# Late-time phosphorus uptake through a narrow slot

**Lecturer:** Take a long line of phosphorus-doped glass, 100 nm wide, on silicon. The model has six premises. The silicon fills the half-space $y>0$. It holds no phosphorus at $t=0$. The diffusivity $D$ is constant. The glass covers $|x|<w/2$ and holds the silicon beneath it at the concentration $C_s$ from $t=0$ on. The rest of the surface reflects phosphorus. Nothing varies along the line. Let $J(t)$ be the number of atoms entering the silicon per unit time and unit length of line. With Euler's constant $\gamma$, define

$$M(t)=\ln\frac{64Dt}{w^2}-\gamma .$$

The claim for $Dt/w^2\to\infty$ is

$$J(t)=\frac{2\pi DC_s}{M(t)}\left[1-\frac{\pi^2}{6M^2}+O(M^{-3})\right].$$

The late-time law is therefore $J\simeq 2\pi DC_s/[\ln(64Dt/w^2)-\gamma]$, with a relative correction of order $1/M^2$.

**Student:** A fixed source and a fixed geometry should settle to a steady rate. Why a logarithm?

**Lecturer:** Far from the line, a steady solution with a net flux varies as $\ln r$ and has no finite limit as $r\to\infty$. The supplied region has to keep growing, and $J$ falls as its logarithm grows. I'll derive this twice: first with a Laplace transform and matching, then with an integral equation in time.

## First derivation: transform and matching

**Lecturer:** Write $\bar C(s)=\int_0^\infty e^{-st}C\,dt$ and $q=\sqrt{s/D}$. The diffusion equation becomes $\nabla^2\bar C=q^2\bar C$, with $\bar C=C_s/s$ on the slot. Late times correspond to small $|s|$, so take $|q|w\ll1$.

Near the slot, drop $q^2\bar C$ and use elliptic coordinates,

$$x=\frac w2\cosh u\cos v,\qquad y=\frac w2\sinh u\sin v,\qquad u>0,\quad 0<v<\pi .$$

The slot is $u=0$, and the reflecting surface is $v=0$ and $v=\pi$. Laplace's equation keeps its form in $(u,v)$, so

$$\bar C=\frac{C_s}{s}-Au$$

meets every condition near the slot.

**Student:** You could add $\sinh(nu)\cos(nv)$ with $n\ge1$. It vanishes on the slot and respects the reflecting surface.

**Lecturer:** It grows as $r^n$. The far solution must decay, and at leading order it has no such growing part to match, so those terms drop out. The flux through the slot follows from $A$. In a conformal map the normal derivative times the line element is $\partial_u\bar C\,dv$, which gives

$$\bar J=D\int_0^\pi A\,dv=\pi DA .$$

**Student:** And the far solution?

**Lecturer:** At distances much larger than $w$ the slot acts as a line source on a reflecting surface, so $\bar C=B\,K_0(qr)$. Two limits meet in the region $w\ll r\ll1/|q|$. From $r^2=(w/2)^2(\cosh^2u-\sin^2v)$ we get $r\simeq(w/4)e^u$, or $u\simeq\ln(4r/w)$. For small argument, $K_0(qr)\simeq-\ln(qr/2)-\gamma$. Matching requires

$$\frac{C_s}{s}-A\ln\frac{4r}{w}=B\left[-\ln\frac{qr}{2}-\gamma\right].$$

The coefficients of $\ln r$ give $B=A$. The constants give $C_s/s=A[\ln(8/qw)-\gamma]$. Hence

$$\bar J(s)=\frac{2\pi DC_s}{s\,L(s)},\qquad L(s)=\ln\frac{64D}{sw^2}-2\gamma .$$

**Student:** Then I replace $s$ by $1/t$ and read off $J=2\pi DC_s/[\ln(64Dt/w^2)-2\gamma]$. You have one $\gamma$, and I have two.

**Lecturer:** Your expression has the right leading logarithm, but the replacement doesn't fix the constant beside it. We have to invert the transform.

The diffusion operator with zero concentration on the slot and reflection elsewhere is self-adjoint and non-negative. By the spectral theorem

$$J(t)=\int_0^\infty e^{-kt}\rho(k)\,dk,\qquad \bar J(s)=\int_0^\infty\frac{\rho(k)}{s+k}\,dk .$$

The density follows from the value of $\bar J$ just above the negative axis, $\rho(k)=-\frac1\pi\,\mathrm{Im}\,\bar J(-k+i0)$. There $s=ke^{i\pi}$ and $L=\ell-i\pi$, with $\ell=\ln(64D/kw^2)-2\gamma$. Therefore

$$\rho(k)=\frac{2\pi DC_s}{k(\ell^2+\pi^2)}\qquad\text{for }k\ll D/w^2 .$$

**Student:** That density is a small-$k$ formula, and your integral runs over all $k$.

**Lecturer:** The factor $e^{-kt}$ makes the part with $k$ of order $D/w^2$ or more exponentially small in $Dt/w^2$. In the remaining part set $k=x/t$, so that

$$\ell=\Lambda-\ln x,\qquad \Lambda=\ln\frac{64Dt}{w^2}-2\gamma .$$

Since $\frac{d}{dk}\left[\frac1\pi\arctan\frac\pi\ell\right]=\frac{1}{k(\ell^2+\pi^2)}$ and the bracket vanishes at $k=0$, integration by parts gives, up to terms that vanish as a power of $w^2/Dt$ (apart from logarithms),

$$\frac{J}{2\pi DC_s}=\int_0 e^{-x}\,\frac1\pi\arctan\frac{\pi}{\Lambda-\ln x}\,dx ,$$

where the upper end lies at a large $x$, below $e^{\Lambda}$. Expand for large $\Lambda$:

$$\frac1\pi\arctan\frac{\pi}{\Lambda-\ln x}=\frac1\Lambda+\frac{\ln x}{\Lambda^2}+\frac{\ln^2x-\pi^2/3}{\Lambda^3}+O(\Lambda^{-4}).$$

The two integrals needed are

$$\int_0^\infty e^{-x}\ln x\,dx=-\gamma,\qquad \int_0^\infty e^{-x}\ln^2x\,dx=\gamma^2+\frac{\pi^2}{6}.$$

They give

$$\frac{J}{2\pi DC_s}=\frac1\Lambda-\frac{\gamma}{\Lambda^2}+\frac{\gamma^2-\pi^2/6}{\Lambda^3}+O(\Lambda^{-4}).$$

Now $M=\Lambda+\gamma$, and $1/M=1/\Lambda-\gamma/\Lambda^2+\gamma^2/\Lambda^3+O(\Lambda^{-4})$. Subtracting leaves

$$\frac{J}{2\pi DC_s}=\frac1M-\frac{\pi^2}{6M^3}+O(M^{-4}).$$

The average of $\ln x$ with weight $e^{-x}$ is $-\gamma$. That average turns your $2\gamma$ into $\gamma$.

$Dt/w^2$ varies along the horizontal axis, and the curves show $J/(2\pi DC_s)$ from the inversion integral, with its upper end at $x=50$, beside the leading law $1/M$ and your $1/\Lambda$. Both approximations lie above the integral and approach it as time passes, but $1/M$ is much the closer of the two.

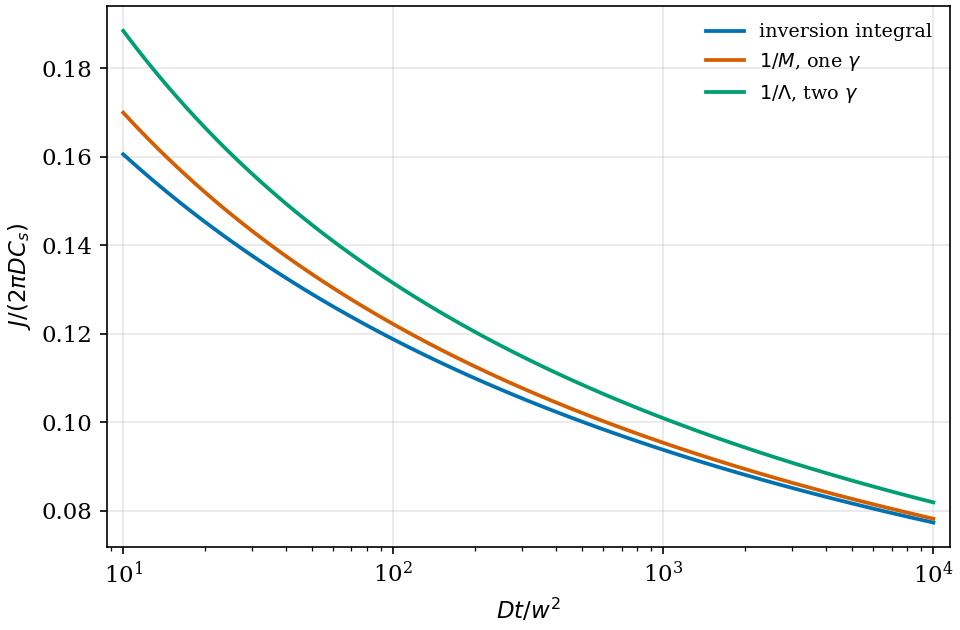

## Second derivation: an integral equation in time

**Student:** The constant now rests on a matching region and a branch cut. I'd like to see it without either.

**Lecturer:** Let $f(x,t)$ be the flux density entering through the slot, so $J=\int f\,dx$. A unit line source released at a reflecting surface produces, after a time $\tau$ and at a distance $r$ along the surface, the concentration $e^{-r^2/4D\tau}/(2\pi D\tau)$. This is twice the value for an unbounded plane, because reflection folds the second half back. Summing over all earlier releases, for every $|x|<w/2$,

$$2\pi DC_s=\int_0^t\frac{d\tau}{\tau}\int_{-w/2}^{w/2}dx'\,f(x',t-\tau)\,e^{-(x-x')^2/4D\tau}.$$

**Student:** You don't know how $f$ is spread across the slot.

**Lecturer:** A suitable average over $x$ removes that question. Multiply by

$$\mu(x)=\frac{1}{\pi\sqrt{(w/2)^2-x^2}},\qquad \int_{-w/2}^{w/2}\mu\,dx=1,$$

and integrate. With

$$g(x',\tau)=\frac1\tau\int_{-w/2}^{w/2}\mu(x)\,e^{-(x-x')^2/4D\tau}dx$$

the equation becomes

$$2\pi DC_s=\int_0^td\tau\int dx'\,f(x',t-\tau)\,g(x',\tau).$$

First find the time integral of $g$. For fixed $r$,

$$\int_0^t e^{-r^2/4D\tau}\frac{d\tau}{\tau}=E_1\!\left(\frac{r^2}{4Dt}\right)=\ln\frac{4Dt}{r^2}-\gamma+O\!\left(\frac{r^2}{Dt}\right).$$

Next average $\ln r$. Put $x=(w/2)\cos\theta$ and $x'=(w/2)\cos\varphi$, so that $\mu\,dx$ becomes $d\theta/\pi$ on $0<\theta<\pi$. The Fourier series

$$\ln|\cos\theta-\cos\varphi|=-\ln2-\sum_{n=1}^\infty\frac2n\cos n\theta\cos n\varphi$$

has the average $-\ln2$ over $\theta$, whatever $\varphi$ is. So

$$\int\mu(x)\ln|x-x'|\,dx=\ln\frac w4$$

at every point $x'$ of the slot, and

$$\int_0^tg(x',\tau)\,d\tau=\ln(4Dt)-\gamma-2\ln\frac w4+O\!\left(\frac{w^2}{Dt}\right)=M(t)+O\!\left(\frac{w^2}{Dt}\right).$$

If $f$ had its present value at all earlier times, we'd have $J(t)M(t)=2\pi DC_s$ at once. The single $\gamma$ comes straight from $E_1$.

**Student:** But $f$ was larger earlier. You can't freeze it.

**Lecturer:** Then keep the difference. Apart from terms in powers of $w^2/Dt$,

$$2\pi DC_s=J(t)M(t)+\int_0^td\tau\int dx'\,[f(x',t-\tau)-f(x',t)]\,g(x',\tau).$$

The premise of this route is that, at late times, $f$ is a series in $1/M(t)$ whose coefficients depend on $x$ alone. Integrated over the slot,

$$J=2\pi DC_s\left[\frac{a_1}{M}+\frac{a_2}{M^2}+\frac{a_3}{M^3}+\dots\right].$$

With $z=\tau/t$ we have $M(t-\tau)=M(t)+\ln(1-z)$, so

$$J(t-\tau)-J(t)=2\pi DC_s\left[-\frac{a_1\ln(1-z)}{M^2}+O(M^{-3})\right].$$

**Student:** Near $z=1$ the logarithm beats $M$, and near $\tau=0$ the kernel isn't $1/\tau$.

**Lecturer:** Take the ends in turn. For $\tau$ of order $w^2/D$ the difference in $f$ is proportional to $\tau/t$, so replacing $g$ by $1/\tau$ there costs a power of $w^2/Dt$. At the other end, $|\ln(1-z)|$ reaches the size of $M$ in a window of $z$ whose width is exponentially small in $M$. The uptake in that window is integrable, so it doesn't enter the series in $1/M$. What remains is

$$\int_0^1\frac{-\ln(1-z)}{z}\,dz=\sum_{n=1}^\infty\frac1{n^2}=\frac{\pi^2}{6}.$$

Divide the equation by $2\pi DC_s$:

$$1=a_1+\frac{a_2}{M}+\frac{a_3+\pi^2a_1/6}{M^2}+O(M^{-3}).$$

Hence $a_1=1$, $a_2=0$ and $a_3=-\pi^2/6$. This is the first result again, including its correction.

## The line in numbers

**Student:** Put in the 100 nm line.

**Lecturer:** For the model, take an assumed $D$ of 10⁻¹³ cm²/s, an assumed $C_s$ of 10¹⁹ cm⁻³ and a time of 36000 s. The outcome belongs to this model.

| Quantity | Value |
|---|---|
| $Dt/w^2$ | 36 |
| $M$ | 7.17 |
| $2\pi DC_s/M$ | 8.77 × 10⁵ cm⁻¹ s⁻¹ |
| the same with the factor $1-\pi^2/6M^2$ | 8.49 × 10⁵ cm⁻¹ s⁻¹ |

The correction lowers the rate by 3.2 percent. Writing $2\gamma$ for $\gamma$ would raise the leading value by 8.8 percent.

**Student:** If I halve the line width, I halve the uptake.

**Lecturer:** Halving $w$ adds $\ln4$ to $M$. The leading formula then keeps 83.8 percent of the rate at the same time. Waiting ten times longer adds $\ln10$ and leaves 75.7 percent.

You can read the formula as a steady flow between two half-cylinders. With inner radius $w/4$ and outer radius $R$, that flow is $\pi DC_s/\ln(4R/w)$. It equals $2\pi DC_s/M$ for $R=2e^{-\gamma/2}\sqrt{Dt}$. Here the inner radius is 25 nm and $R$ is 899 nm.

## What each route assumes

**Student:** Which premises belong to which derivation?

**Lecturer:** Both use the six premises stated at the start, together with $Dt\gg w^2$ and $M\gg1$.

- **Transform and matching** assumes that the near and far solutions share the region $w\ll r\ll1/|q|$, and that the small-$s$ form continues to the negative axis. It uses the spectral theorem to invert the transform. It doesn't assume a form for $J(t)$.
- **The integral equation** assumes that the late flux density is a series in $1/M$ with coefficients independent of time. It uses the response to a surface source and the weight $\mu$. It needs no transform, no matching region and no knowledge of how the flux is spread across the slot.

The two routes obtain the length $w/4$ separately, one from the far form of the elliptic coordinate and the other from the averaged logarithm. They also obtain the single $\gamma$ separately, one from the inversion and the other from $E_1$.